# Reading As₂ and As₄ enthalpies from a solid arsenic source

A solid arsenic source delivers molecules of more than one size. The slope of its total vapour pressure therefore gives a mean over molecules, not the enthalpy of one reaction. This tutorial infers the enthalpies of two vapour species from pressure and composition readings around 700 K, and carries the errors of the readings through to the answers.

## The problem

A closed, isothermal cell holds solid grey arsenic in equilibrium with its vapour. The model vapour is assumed to consist of As₂ and As₄, with partial pressures $p_2$ and $p_4$. A gauge reads the total pressure $P=p_2+p_4$. A calibrated optical reading gives the ratio $r=p_2/p_4$.

The following readings are made for this exercise and rounded as instrument data are.

| $T$ (K) | $P$ (Pa) | $r$ (%) |
|---:|---:|---:|
| 660 | 150 | 0.0184 |
| 680 | 313 | 0.0245 |
| 700 | 645 | 0.0296 |
| 720 | 1240 | 0.0380 |
| 740 | 2360 | 0.0450 |

The errors, also set for the exercise, are standard deviations:

- Each pressure has an independent relative error $\sigma_P$ of 1 %.
- Each ratio has an independent relative error $\sigma_r$ of 3 %.
- All ratios share one unknown calibration factor, with relative error $\sigma_c$ of 20 %.
- All temperatures share one unknown offset, with mean zero and standard deviation $\sigma_\theta$ of 2 K. They have no further scatter.

These sources of error are independent of one another.

**Find** the enthalpies $\Delta H_4$ and $\Delta H_2$ to form one mole of As₄ and one mole of As₂ from the solid, the enthalpy $D$ of the reaction As₄ → 2 As₂, and their errors.

## What the pressure slope measures

Take the vapour as ideal and the solid as pure, with a chemical potential $\mu_s(T)$ per mole of atoms whose pressure dependence is set aside. Equilibrium of $n$ As(s) → Asₙ(g) requires

$$n\mu_s(T)=\mu_n^\circ(T)+RT\ln\frac{p_n}{p^\circ},$$

where $p^\circ$ is the standard pressure. With $\Delta G_n=\mu_n^\circ-n\mu_s$ this becomes

$$\ln\frac{p_n}{p^\circ}=-\frac{\Delta G_n}{RT}.$$

The Gibbs–Helmholtz relation, $d(\Delta G_n/T)/d(1/T)=\Delta H_n$, then gives

$$\frac{d\ln p_n}{d(1/T)}=-\frac{\Delta H_n}{R}.$$

The total pressure is the sum of the partial pressures, so

$$\frac{d\ln P}{d(1/T)}=\frac1P\sum_n\frac{dp_n}{d(1/T)}=\sum_n\frac{p_n}{P}\,\frac{d\ln p_n}{d(1/T)}.$$

Since $p_n/P=x_n$ is the mole fraction of Asₙ in the vapour, the apparent sublimation enthalpy is

$$\boxed{H_{\rm app}\equiv-R\frac{d\ln P}{d(1/T)}=\sum_n x_n\,\Delta H_n}$$

It is counted per mole of vapour molecules. The changing composition adds no extra term, because the derivative of each partial pressure already contains it.

For the two species, write $\delta=\Delta H_2-\Delta H_4$. Because $x_4=1-x_2$,

$$H_{\rm app}=\Delta H_4+x_2\delta .$$

Subtracting the two species equations gives a second relation:

$$-R\frac{d\ln r}{d(1/T)}=\delta .$$

The pressure column supplies $H_{\rm app}$ and the ratio column supplies $\delta$ and $x_2=r/(1+r)$. Solving for the unknowns yields

$$\Delta H_4=H_{\rm app}-x_2\delta,\qquad \Delta H_2=H_{\rm app}+(1-x_2)\delta,$$

$$D=2\Delta H_2-\Delta H_4=H_{\rm app}+(2-x_2)\delta .$$

### Why both columns are needed

The total pressure can be written $\ln P=\ln p_4+\ln(1+r)$. For positive $r$, the last term lies between zero and $r$. The largest ratio in the table is 0.0450 %, which is less than one twentieth of $\sigma_P$. The whole effect of As₂ on any pressure reading is thus hidden in the error of that reading. The pressure column alone does not resolve $\delta$; the ratio column does.

## Fitting the two slopes

Let $T_0$ be 700 K and use the dimensionless variable $v=T_0/T$. Assume that $\Delta H_2$ and $\Delta H_4$ are constant over the temperature window. Then $\ln r$ is linear in $v$, with slope $-\delta/(RT_0)$.

For readings $y_i$ and a line $a+bv$, least squares minimises $\sum_i(y_i-a-bv_i)^2$. Setting the derivative with respect to $a$ to zero gives $a=\bar y-b\bar v$. Setting the derivative with respect to $b$ to zero then gives

$$b=\frac{\sum_i(v_i-\bar v)y_i}{S},\qquad S=\sum_i(v_i-\bar v)^2 .$$

Here $S$ is 0.00822.

**Ratio column.** With $y_i=\ln r_i$ the slope is −7.78, and $\delta=-RT_0b$ is 45.3 kJ/mol.

**Pressure column.** With $y_i=\ln(P_i/\text{Pa})$ the slope is −24.0, and $H_{\rm app}=-RT_0b$ is 139.9 kJ/mol.

### May the pressure data be fitted by a line?

The apparent enthalpy changes with temperature because $x_2$ does. With constant $\delta$, its change from the coldest to the hottest reading is

$$\Delta H_{\rm app}=\delta\,[x_2(T_5)-x_2(T_1)],$$

which is 12.0 J/mol.

The least-squares slope can also be written as

$$b=\frac{\sum_{i<j}(v_i-v_j)(y_i-y_j)}{\sum_{i<j}(v_i-v_j)^2}.$$

This is a mean of the slopes between pairs of readings, with positive weights $(v_i-v_j)^2$. For error-free data, each pair slope equals the local slope somewhere between the two temperatures. The fitted enthalpy therefore lies within the range of $H_{\rm app}$ over the window. Assigning it to $T_0$ causes an error no larger than the change just calculated, which is less than one twentieth of the random error of $H_{\rm app}$ found below.

### Do the residuals agree with the stated errors?

Five readings and two fitted constants leave three degrees of freedom. The residual scatter is the square root of the residual sum of squares divided by three. It is 0.88 % for the pressures and 2.5 % for the ratios. Both values lie below the stated random errors, so the scatter gives no reason to enlarge them.

## The inferred enthalpies

At $T_0$ the ratio reading gives $x_2$ as 0.0296 %. The composition term $x_2\delta$ is 13.4 J/mol. Inserting it gives

- $\Delta H_4$: 139.9 kJ/mol
- $\Delta H_2$: 185.2 kJ/mol
- $D$: 230.5 kJ/mol

These values belong to the made-up data set and its two-species model.

How do the partial pressures of the two species respond to temperature? The plot shows $p_4$ and $p_2$ on a logarithmic scale against $T_0/T$, with $T_0$ fixed at 700 K; the points come from the readings and the lines from the two fits. The As₂ line lies more than three decades below the As₄ line and is steeper, as its larger enthalpy requires.

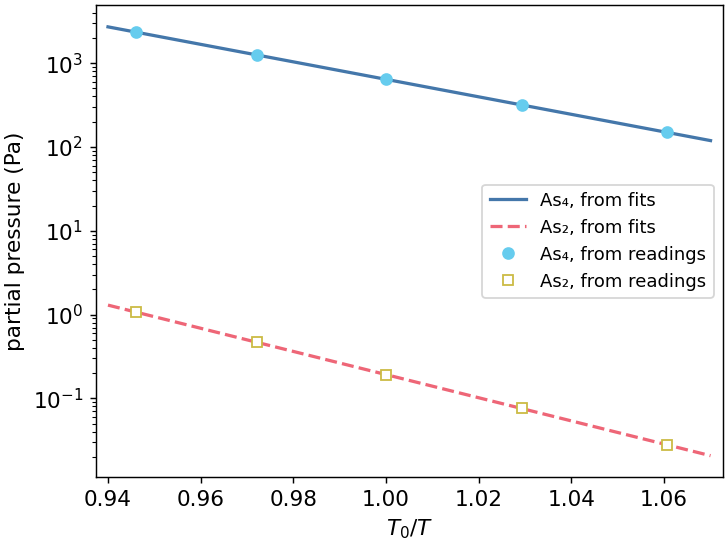

A second route checks the algebra. The reaction As₄ → 2 As₂ has the equilibrium constant

$$K=\frac{p_2^2}{p_4\,p^\circ}=\frac{r^2P}{(1+r)\,p^\circ}.$$

Its slope obeys

$$-R\frac{d\ln K}{d(1/T)}=2\Delta H_2-\Delta H_4=D .$$

Forming $r_i^2P_i/(1+r_i)$ at each temperature and fitting its logarithm gives 230.5 kJ/mol. This route does not use the mole-fraction formula for $H_{\rm app}$.

## How the errors carry through

### Random errors in a slope

Let $\varepsilon_i$ be the error of $y_i$. For a small relative error of $P_i$ or $r_i$, the error of its logarithm equals that relative error to first order. The fitted slope changes by

$$db=\frac{\sum_i(v_i-\bar v)\varepsilon_i}{S}.$$

For independent errors with standard deviation $\sigma$, the variances add:

$$\operatorname{var}(b)=\frac{\sigma^2\sum_i(v_i-\bar v)^2}{S^2}=\frac{\sigma^2}{S}.$$

Multiplication by $RT_0$ gives

$$\sigma_H=\frac{RT_0\,\sigma_P}{\sqrt S},\qquad \sigma_\delta=\frac{RT_0\,\sigma_r}{\sqrt S}.$$

The first is 0.64 kJ/mol and the second is 1.9 kJ/mol.

### A common calibration factor

A common factor adds the same $\varepsilon$ to every logarithm. Since $\sum_i(v_i-\bar v)=0$, it leaves the slope unchanged. The calibration error of the ratio therefore does not enter $\delta$. It does enter the mole fraction:

$$dx_2=\frac{dr}{(1+r)^2}=x_2x_4\,d\ln r .$$

With the scatter of the reading at $T_0$ included, the standard deviation of $x_2$ is

$$\sigma_x=x_2x_4\sqrt{\sigma_r^2+\sigma_c^2}.$$

### From slopes to species

Differentiating the three solutions gives

$$d\Delta H_4=dH_{\rm app}-x_2\,d\delta-\delta\,dx_2,$$

$$d\Delta H_2=dH_{\rm app}+(1-x_2)\,d\delta-\delta\,dx_2,$$

$$dD=dH_{\rm app}+(2-x_2)\,d\delta-\delta\,dx_2 .$$

The last term has the standard deviation $\delta\sigma_x$, which is 2.7 J/mol. This is less than one hundredth of $\sigma_H$. Whatever its correlation with the other terms, leaving it out changes each standard deviation by at most $\delta\sigma_x$. The pressure and ratio errors are independent, so the remaining terms add in quadrature:

$$\sigma_4^2=\sigma_H^2+x_2^2\sigma_\delta^2,$$

$$\sigma_2^2=\sigma_H^2+(1-x_2)^2\sigma_\delta^2,$$

$$\sigma_D^2=\sigma_H^2+(2-x_2)^2\sigma_\delta^2 .$$

The errors of $\Delta H_2$ and $\Delta H_4$ are correlated, because both contain $dH_{\rm app}$. To obtain $\sigma_D$, propagate from the two fitted slopes, as done here, or include the covariance. Treating $\Delta H_2$ and $\Delta H_4$ as independent would count the pressure error as $5\sigma_H^2$ instead of $\sigma_H^2$.

### A common temperature offset

Let the true temperature be $T+\theta$ when the instrument shows $T$. Then

$$\frac{d[1/(T+\theta)]}{d(1/T)}=\left(\frac{T}{T+\theta}\right)^2 .$$

An enthalpy obtained from the indicated temperatures must therefore be multiplied by

$$\left(1+\frac{\theta}{T}\right)^2\simeq1+\frac{2\theta}{T}.$$

The same first-order factor, taken at $T_0$, applies to $H_{\rm app}$ and $\delta$. At fixed $x_2$, all three answers are linear combinations of these two enthalpies, so each answer carries the relative error $2\sigma_\theta/T_0$, which is 0.57 %. A positive $\theta$ means that the instrument reads low and that the uncorrected enthalpies are too small.

### Error budget

The total is the root of the sum of the squared random and offset parts. All entries are in kJ/mol.

| Quantity | Value | Random | Offset | Total |
|---|---:|---:|---:|---:|
| $\Delta H_4$ | 139.9 | 0.6 | 0.8 | 1.0 |
| $\Delta H_2$ | 185.2 | 2.0 | 1.1 | 2.3 |
| $D$ | 230.5 | 3.9 | 1.3 | 4.1 |

For $\Delta H_4$ the temperature offset contributes more than the random errors. For $D$ the random part is larger, and the factor $2-x_2$ shows that it comes mainly from the ratio column.

## Using the result to plan the next run

**Repeat the right reading.** Averaging $m$ independent ratio runs at the same temperatures divides $\sigma_\delta$ by $\sqrt m$. The ratio contribution to $\sigma_D$ falls to the offset contribution or below when

$$m\ge\left[\frac{(2-x_2)\,\sigma_\delta}{2\sigma_\theta D/T_0}\right]^2 .$$

The smallest whole number that satisfies this is 9. Repeats with the same thermometer leave the offset part unchanged.

**Widen the window.** Doubling every distance $v_i-\bar v$ multiplies $S$ by four and halves the random error of each slope. The premise of constant species enthalpies must then hold over the wider window.

**Set the source temperature tolerance.** From the definition of $H_{\rm app}$,

$$\frac{d\ln P}{dT}=\frac{H_{\rm app}}{RT^2}.$$

At $T_0$ the inferred value gives a pressure change of 3.4 % per kelvin. To first order, holding the pressure within 1 % requires the temperature to stay within 0.29 K.

**Convert to heat per mole of arsenic atoms.** One mole of this vapour contains $4x_4+2x_2=4-2x_2$ moles of atoms. The sublimation enthalpy per mole of atoms is therefore

$$h_{\rm atom}=\frac{H_{\rm app}}{4-2x_2},$$

which is 35.0 kJ/mol. Use $H_{\rm app}$ with a flow counted in molecules, and $h_{\rm atom}$ with a flow counted in arsenic atoms.